# Trigonal warping of the graphene Dirac cone

## Model

Take independent electrons on a rigid honeycomb lattice, with one orthonormal orbital per site, zero on-site energy and hopping $-t$ ($t>0$) between nearest neighbours. The bond vectors, of length $d$, are

$$\boldsymbol\delta_1=d\,(0,1),\qquad \boldsymbol\delta_{2,3}=d\left(\mp\tfrac{\sqrt3}{2},-\tfrac12\right).$$

In the basis of Bloch sums on the two sublattices,

$$H(\mathbf k)=-t\begin{pmatrix}0&f\\ f^*&0\end{pmatrix},\qquad E_\pm=\pm t|f|,$$

$$f(\mathbf k)=\sum_{j=1}^3e^{i\mathbf k\cdot\boldsymbol\delta_j}=e^{ik_yd}+2e^{-ik_yd/2}\cos\frac{\sqrt3k_xd}{2}.$$

At the zone corners $\mathbf K_\tau=\tau\,(4\pi/(3\sqrt3d),\,0)$, with $\tau=+1$ for K and $\tau=-1$ for K′, the cosine equals $-\tfrac12$. Hence $f=0$ and the two bands touch.

## Where the assumption enters

Put $\mathbf k=\mathbf K_\tau+\mathbf q$ and $\mathbf qd=(x,y)=u(\cos\theta,\sin\theta)$, with $\theta$ measured from the $+k_x$ axis in both valleys. The addition theorem for the cosine gives

$$f=e^{iy}-e^{-iy/2}\left(\cos\frac{\sqrt3x}{2}+\tau\sqrt3\sin\frac{\sqrt3x}{2}\right).$$

With $w=\tau x+iy$, so that $|w|=u=qd$, the Taylor series is

$$f=-\tfrac32w^*+\tfrac38w^2+\tfrac3{16}u^2w^*+O(u^4).\tag{1}$$

**The assumption under study is $qd\ll1$, used to cut (1) after its first term.** That term has modulus $3u/2$ in every direction and gives the circular cone

$$E_\pm=\pm\hbar vq,\qquad v=\frac{3td}{2\hbar}.$$

On the cone the reduced energy $\varepsilon=|E|/t$ equals $3u/2$, so the assumption can also be written $|E|\ll t$.

## First correction

Keep the further terms of (1). Since $\operatorname{Re}w^3=u^3C$ with $C=\tau\cos3\theta$,

$$|f|^2=\tfrac94u^2\left[1-\tfrac12Cu-\tfrac3{16}u^2+O(u^3)\right].$$

The term in $C$ is the cross product of the first two terms of (1). Taking the square root,

$$E_\pm=\pm\hbar vq\left[1-\frac C4\,qd-\frac{3+C^2}{32}(qd)^2+O\big((qd)^3\big)\right].\tag{2}$$

The first correction, $-\tfrac14\tau\,qd\cos3\theta$ relative to the cone, is the **trigonal warping**. It has threefold symmetry and opposite signs in the two valleys. It vanishes as $q\to0$, so the touching points and the slope $\hbar v$ at them are unchanged. The relation $E_-=-E_+$ is preserved.

**Constant-energy contour.** Inverting (2) order by order,

$$q(\theta)=\frac{|E|}{\hbar v}\left[1+\frac C6\,\varepsilon+\frac{3+5C^2}{72}\,\varepsilon^2+O(\varepsilon^3)\right].\tag{3}$$

The circle bulges in the three directions with $C=1$ and is pushed in where $C=-1$.

**Group velocity.** In the upper band, $\hbar^{-1}\nabla_{\mathbf q}E_+$ has the radial and tangential components

$$v_q=v\left[1-\tfrac12Cu+O(u^2)\right],\qquad v_\theta=v\left[\tfrac34\tau u\sin3\theta+O(u^2)\right].$$

The tangential component enters the speed $v_g=(v_q^2+v_\theta^2)^{1/2}$ at second order. With $u=2\varepsilon/3+O(\varepsilon^2)$,

$$\frac{v_g}{v}=1-\frac{\varepsilon}{3}\,\tau\cos3\theta+O(\varepsilon^2).\tag{4}$$

**Carrier density.** At zero temperature and Fermi energy $0<E_F\ll t$, each valley holds electrons in the area $A=\tfrac12\int_0^{2\pi}q^2\,d\theta$. Each spin and valley contributes $A/(2\pi)^2$ to the density, so two spins and two valleys give $n=A/\pi^2$. The angular averages are $\langle C\rangle=0$ and $\langle C^2\rangle=\tfrac12$, so the first-order term drops out. The square of the bracket in (3) has the mean second-order coefficient $\tfrac1{72}+\tfrac{11}{72}=\tfrac16$, and

$$n=\frac{E_F^2}{\pi\hbar^2v^2}\left[1+\frac{\varepsilon^2}{6}+O(\varepsilon^3)\right],\qquad \varepsilon=\frac{E_F}{t}.\tag{5}$$

## Comparison with the unexpanded band

On the line $k_y=0$, $f=1+2\cos\varphi$ with $\varphi=\sqrt3k_xd/2$. The band is even in $k_y$, so the velocity lies along this line and $v_g=(2/\sqrt3)\,v\,|\sin\varphi|$.

From K, the direction $\theta=0$ leads to the zone-edge midpoint M, with $f=-\varepsilon$. The direction $\theta=\pi$ leads to the zone centre Γ, with $f=+\varepsilon$. Eliminating $\varphi$ for $0<\varepsilon<1$,

$$\frac{v_g}{v}=\sqrt{1\mp\frac{2\varepsilon}{3}-\frac{\varepsilon^2}{3}}=1\mp\frac\varepsilon3-\frac{2\varepsilon^2}{9}+O(\varepsilon^3),\tag{6}$$

with the upper sign towards M. This reproduces (4) and shows that on this line the second-order term is $2\varepsilon/3$ times the first in magnitude. Towards M the speed falls to zero as $\varepsilon\to1$, whereas the cone keeps the speed $v$.

How far in energy does the first-order result (4) follow the unexpanded band? The plot shows $v_g/v$ against $\varepsilon$ on the line $k_y=0$, from K towards Γ and towards M, comparing the root in (6) with the straight lines $1\mp\varepsilon/3$; in these variables the curves do not depend on $t$ or $d$. At small $\varepsilon$ the two speeds split symmetrically about the cone value, as (4) predicts, but at higher energy both fall below their lines, reaching $2/\sqrt3$ towards Γ and zero towards M at $\varepsilon=1$.

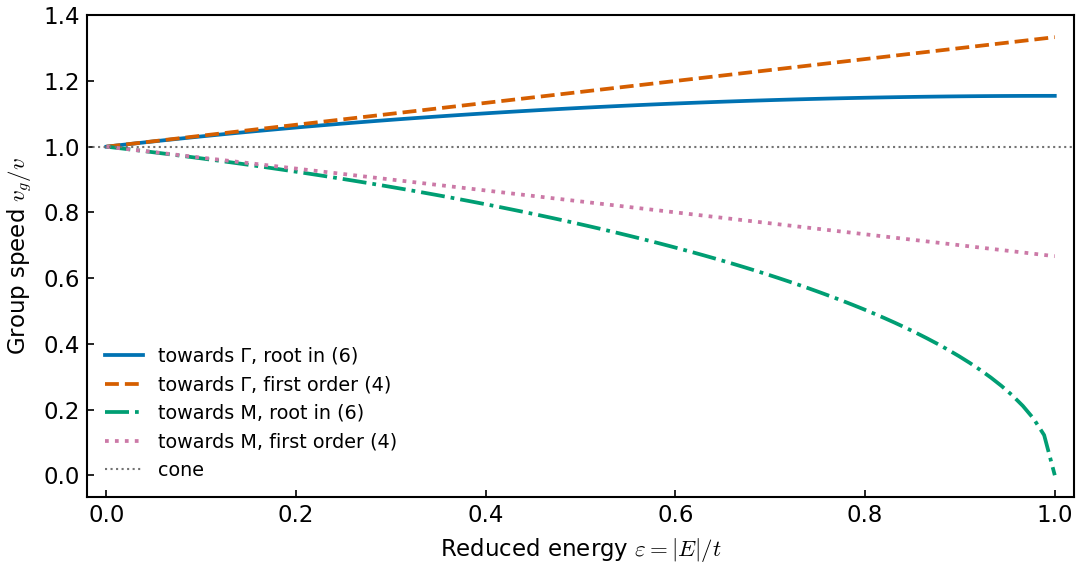

## Size of the correction

Take the model parameters $t$ = 2.7 eV and $d$ = 0.142 nm. The cone velocity is $v$ = 8.74 × 10⁵ m/s. The table lists this model's relative corrections to the cone, in percent.

| Energy (eV) | $\varepsilon$ | Speed amplitude $\varepsilon/3$, from (4) | Speed towards M, root in (6) | Speed towards Γ, root in (6) | Density term $\varepsilon^2/6$, from (5) |
|---|---|---|---|---|---|
| 0.1 | 0.0370 | 1.23 | −1.27 | 1.20 | 0.0229 |
| 0.3 | 0.111 | 3.70 | −3.99 | 3.44 | 0.206 |
| 1.0 | 0.370 | 12.3 | −15.9 | 9.60 | 2.29 |

In each row the density term is smaller than the speed amplitude, their ratio being $\varepsilon/2$. The second-order term of (6) is 2.5 % of the first-order term at 0.1 eV and 25 % of it at 1.0 eV.

By (4), the first-order change of speed stays within a fraction $\eta$ of $v$ in every direction when $|E|\le3\eta t$. For $\eta$ = 5 % the limit is 0.405 eV. A Fermi level at this limit corresponds to $n$ = 1.58 × 10¹³ cm⁻², which by (5) lies 0.38 % above the density of the uncorrected cone.